# Dipole domains in a superlattice and subcritical doping

## 1. Premises and conventions

- Electrons have charge $-e$ and drift along $+x$. $F$ is minus the electric field along $x$, so the force on an electron is $eF$, and $F>0$.
- The superlattice of period $d$ is a continuum of permittivity $\epsilon$ with a uniform density $n_0$ of ionised donors. The electron density is $n>0$.
- One miniband of full width $\Delta$ carries the current:
$$\mathcal E(k)=\tfrac{\Delta}{2}(1-\cos kd).$$
- Scattering occurs at rate $1/\tau$ and resets an electron to $k=0$.
- The drift velocity $v(F)$ follows the local field at once. The diffusion coefficient $D>0$ is constant.

Poisson's equation and continuity then read
$$\frac{\partial F}{\partial x}=\frac{e}{\epsilon}(n-n_0),\qquad \frac{\partial n}{\partial t}+\frac{\partial}{\partial x}\Big[n\,v(F)-D\frac{\partial n}{\partial x}\Big]=0. \tag{1}$$

## 2. Drift velocity

A time $t$ after scattering, $k=eFt/\hbar$. The band velocity is $\hbar^{-1}d\mathcal E/dk=(\Delta d/2\hbar)\sin kd$. The time since the last scattering event has probability density $e^{-t/\tau}/\tau$. With $s=t/\tau$,
$$v=\frac{\Delta d}{2\hbar}\int_0^\infty e^{-s}\sin\!\Big(\frac{F}{F_c}s\Big)ds,\qquad F_c=\frac{\hbar}{ed\tau}.$$
Since $\int_0^\infty e^{-s}\sin(ys)\,ds=y/(1+y^2)$,
$$v(F)=v_{\max}\frac{2y}{1+y^2},\qquad y=\frac{F}{F_c},\qquad v_{\max}=\frac{\Delta d}{4\hbar}. \tag{2}$$
The maximum lies at $y=1$. The slope is
$$v'(F)=\frac{2v_{\max}}{F_c}\,\frac{1-y^2}{(1+y^2)^2}, \tag{3}$$
negative for $F>F_c$. With $p=y^2$,
$$\frac{d}{dp}\frac{1-p}{(1+p)^2}=\frac{p-3}{(1+p)^3},$$
so the slope is most negative at $p=3$:
$$F=\sqrt3\,F_c,\qquad v'=-\frac{v_{\max}}{4F_c}. \tag{4}$$

**Link to gain.** Add a uniform field $F_1\cos\omega t$, weak and slow enough for (2) to hold. The electrons absorb the mean power density $\tfrac12 en_0v'F_1^2$. For $v'<0$ they deliver power to the field: this is the low-frequency limit of Bloch gain.

## 3. Growth of charge fluctuations

Put $n=n_0+\delta n$ and $F=F_0+\delta F$ in (1), with uniform $F_0$, and keep first order:
$$\partial_t\delta n+v_0\,\partial_x\delta n+n_0v'\,\partial_x\delta F-D\,\partial_x^2\delta n=0,\qquad v_0=v(F_0).$$
Poisson's equation gives $\partial_x\delta F=e\,\delta n/\epsilon$. Hence
$$\partial_t\delta n+v_0\,\partial_x\delta n=\gamma\,\delta n+D\,\partial_x^2\delta n,\qquad \gamma=-\frac{en_0v'(F_0)}{\epsilon}. \tag{5}$$
A wave of wavenumber $q$ moves at $v_0$ and grows at rate $\gamma-Dq^2$. For $F_0>F_c$, long waves grow, at a rate approaching $\gamma=en_0|v'|/\epsilon$ as $q\to0$. By (4), $\gamma$ is largest at $F_0=\sqrt3F_c$:
$$\gamma_{\max}=\frac{en_0v_{\max}}{4\epsilon F_c}. \tag{6}$$

For a localised fluctuation write $\delta n=e^{\gamma t}w(x-v_0t,\,t)$. Then (5) becomes the diffusion equation for $w$, whose maximum modulus does not increase. The peak of $|\delta n|$ therefore grows by at most $e^{\gamma t}$.

## 4. Threshold for $n_0L$

Let the medium have length $L$, and let the contacts neither add nor reflect fluctuations. During one transit time $L/v_0$ the peak of a fluctuation grows by a factor of at most $e^{\Gamma}$, with
$$\Gamma=\frac{\gamma L}{v_0}=\frac{en_0L}{\epsilon F_c}\,h(y),\qquad h(y)=\frac{y^2-1}{y(1+y^2)}. \tag{7}$$
At $y=\sqrt3$, $h=1/(2\sqrt3)$. The largest growth per transit lies elsewhere, because $v_0$ also depends on bias. Differentiation gives
$$h'(y)=\frac{-y^4+4y^2+1}{y^2(1+y^2)^2}=0\quad\Rightarrow\quad y^2=2+\sqrt5.$$
This is the sole stationary point for $y>1$. Since $h$ vanishes at $y=1$ and as $y\to\infty$ and is positive between, it is the maximum. With $\varphi=(1+\sqrt5)/2$ we have $y^2=\varphi^3$, $y^2-1=2\varphi$ and $y^2+1=2\varphi^2$, so
$$h_{\max}=\frac{2\varphi}{\varphi^{3/2}\,2\varphi^2}=\varphi^{-5/2}.$$

Define a design as subcritical when $\Gamma\le\Gamma_d$ at every uniform bias above $F_c$, where $\Gamma_d$ is a chosen limit. The condition is
$$\boxed{\,n_0L\le\Gamma_d\,\varphi^{5/2}\,\frac{\epsilon F_c}{e}\,} \tag{8}$$
For $\Gamma_d=1$ the factor is $\varphi^{5/2}=$ 3.33. At fixed $\Gamma_d$, halving $L$ doubles the permitted doping, and with it the power density delivered at given bias and $F_1$.

At which bias does the design limit bind? The figure shows $\Gamma/\Gamma_d$ against $y=F_0/F_c$, with $n_0L$ held at the largest value allowed by (8) and at twice that value. The first curve touches the limit only at $y=$ 2.06, above the bias $y=\sqrt3$ of fastest growth in time, whereas the second exceeds it over a wide range of bias.

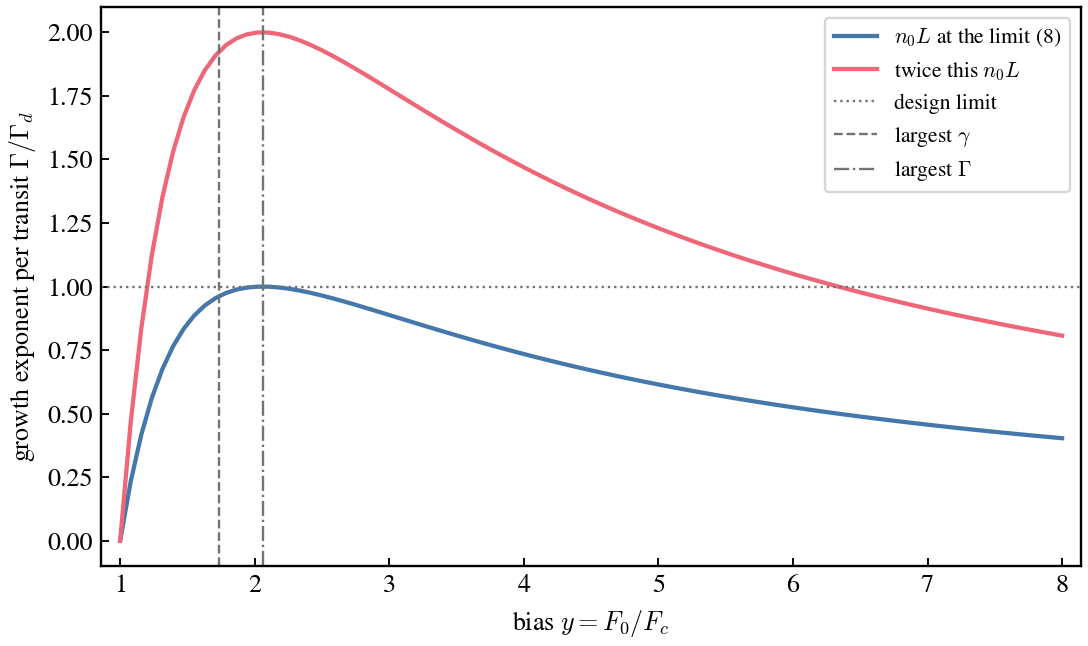

## 5. Travelling domain and equal-area rule

Seek a pulse depending on $\xi=x-ct$. The field rises monotonically from $F_{\rm out}$ to $F_{\max}$ and falls monotonically back, with $n\to n_0$ far away on both sides. Let $v_{\rm out}=v(F_{\rm out})$. Continuity integrates once to
$$n(v-c)-D\frac{dn}{d\xi}=n_0(v_{\rm out}-c). \tag{9}$$
On each edge $F$ can replace $\xi$ as variable, with $dn/d\xi=(dn/dF)\,e(n-n_0)/\epsilon$. Dividing (9) by $n$,
$$\frac{eD}{\epsilon}\,\frac{n-n_0}{n}\frac{dn}{dF}=v(F)-c-\frac{n_0}{n}(v_{\rm out}-c). \tag{10}$$
Integrate from $F_{\rm out}$ to $F$:
$$\frac{eD}{\epsilon}\Big[n-n_0-n_0\ln\frac{n}{n_0}\Big]=\int_{F_{\rm out}}^{F}\Big[v(F')-c-\frac{n_0}{n}(v_{\rm out}-c)\Big]dF'. \tag{11}$$

**Speed.** At $F_{\max}$, $dF/d\xi=0$, so $n=n_0$ and the left side vanishes for both edges. The integral of $v-c$ is the same for both. Therefore $(v_{\rm out}-c)\int(n_0/n)\,dF$ must agree too. But $n>n_0$ on the rising edge and $n<n_0$ on the falling edge, so the two integrals of $n_0/n$ differ. Hence
$$\boxed{\,c=v(F_{\rm out})\,} \tag{12}$$

**Area.** Equation (11) at $F_{\max}$ becomes
$$\boxed{\,\int_{F_{\rm out}}^{F_{\max}}[v(F)-v(F_{\rm out})]\,dF=0\,} \tag{13}$$

For the velocity (2), set $a=F_{\rm out}/F_c$ and $b=F_{\max}/F_c$:
$$\ln\frac{1+b^2}{1+a^2}=\frac{2a(b-a)}{1+a^2}. \tag{14}$$
Take $0<a<1$. The left side minus the right side is zero at $b=a$, rises until $b=1/a$, where $v$ has fallen back to $v_{\rm out}$, then decreases without bound. So there is one root $b>a$, and it exceeds $1/a$.

**Minimum length.** On the falling edge $n>0$ gives $|dF/d\xi|=e(n_0-n)/\epsilon<en_0/\epsilon$. That edge is thus longer than
$$\ell=\frac{\epsilon(F_{\max}-F_{\rm out})}{en_0}. \tag{15}$$
If $\ell\ge L$, the complete domain does not fit into the medium.

## 6. Illustration: doping a Bloch gain medium

Take a model semiconductor superlattice with these assumed parameters: $d=$ 6 nm, $\Delta=$ 60 meV, $\tau=$ 0.2 ps, relative permittivity 13, and 100 periods. The assumed design limit is $\Gamma_d=$ 0.5, a growth factor of at most 1.65 per transit.

1. Length: $L=Md=$ 0.600 µm, with $M$ the number of periods.
2. Velocity curve: $F_c=$ 5.49 kV/cm and $v_{\max}=$ 1.37 × 10⁵ m/s.
3. Sheet-density scale: $\epsilon F_c/e=$ 3.94 × 10¹⁰ cm⁻².
4. Condition (8): $n_0L\le$ 6.56 × 10¹⁰ cm⁻², so the highest permitted doping is
$$n_0=\Gamma_d\,\varphi^{5/2}\,\frac{\epsilon F_c}{eL},$$
which is **1.09 × 10¹⁵ cm⁻³**.
5. Rate (6) at this doping: $1/\gamma_{\max}=$ 10.5 ps, which is 52.7 times $\tau$.
6. Domain check, for an assumed outside field $a=$ 0.5: equation (14) gives $b=$ 3.35, and (12) gives $c=$ 1.09 × 10⁵ m/s. From (15), $\ell=$ 1.03 µm, which exceeds $L$. This domain does not fit into the medium at the permitted doping.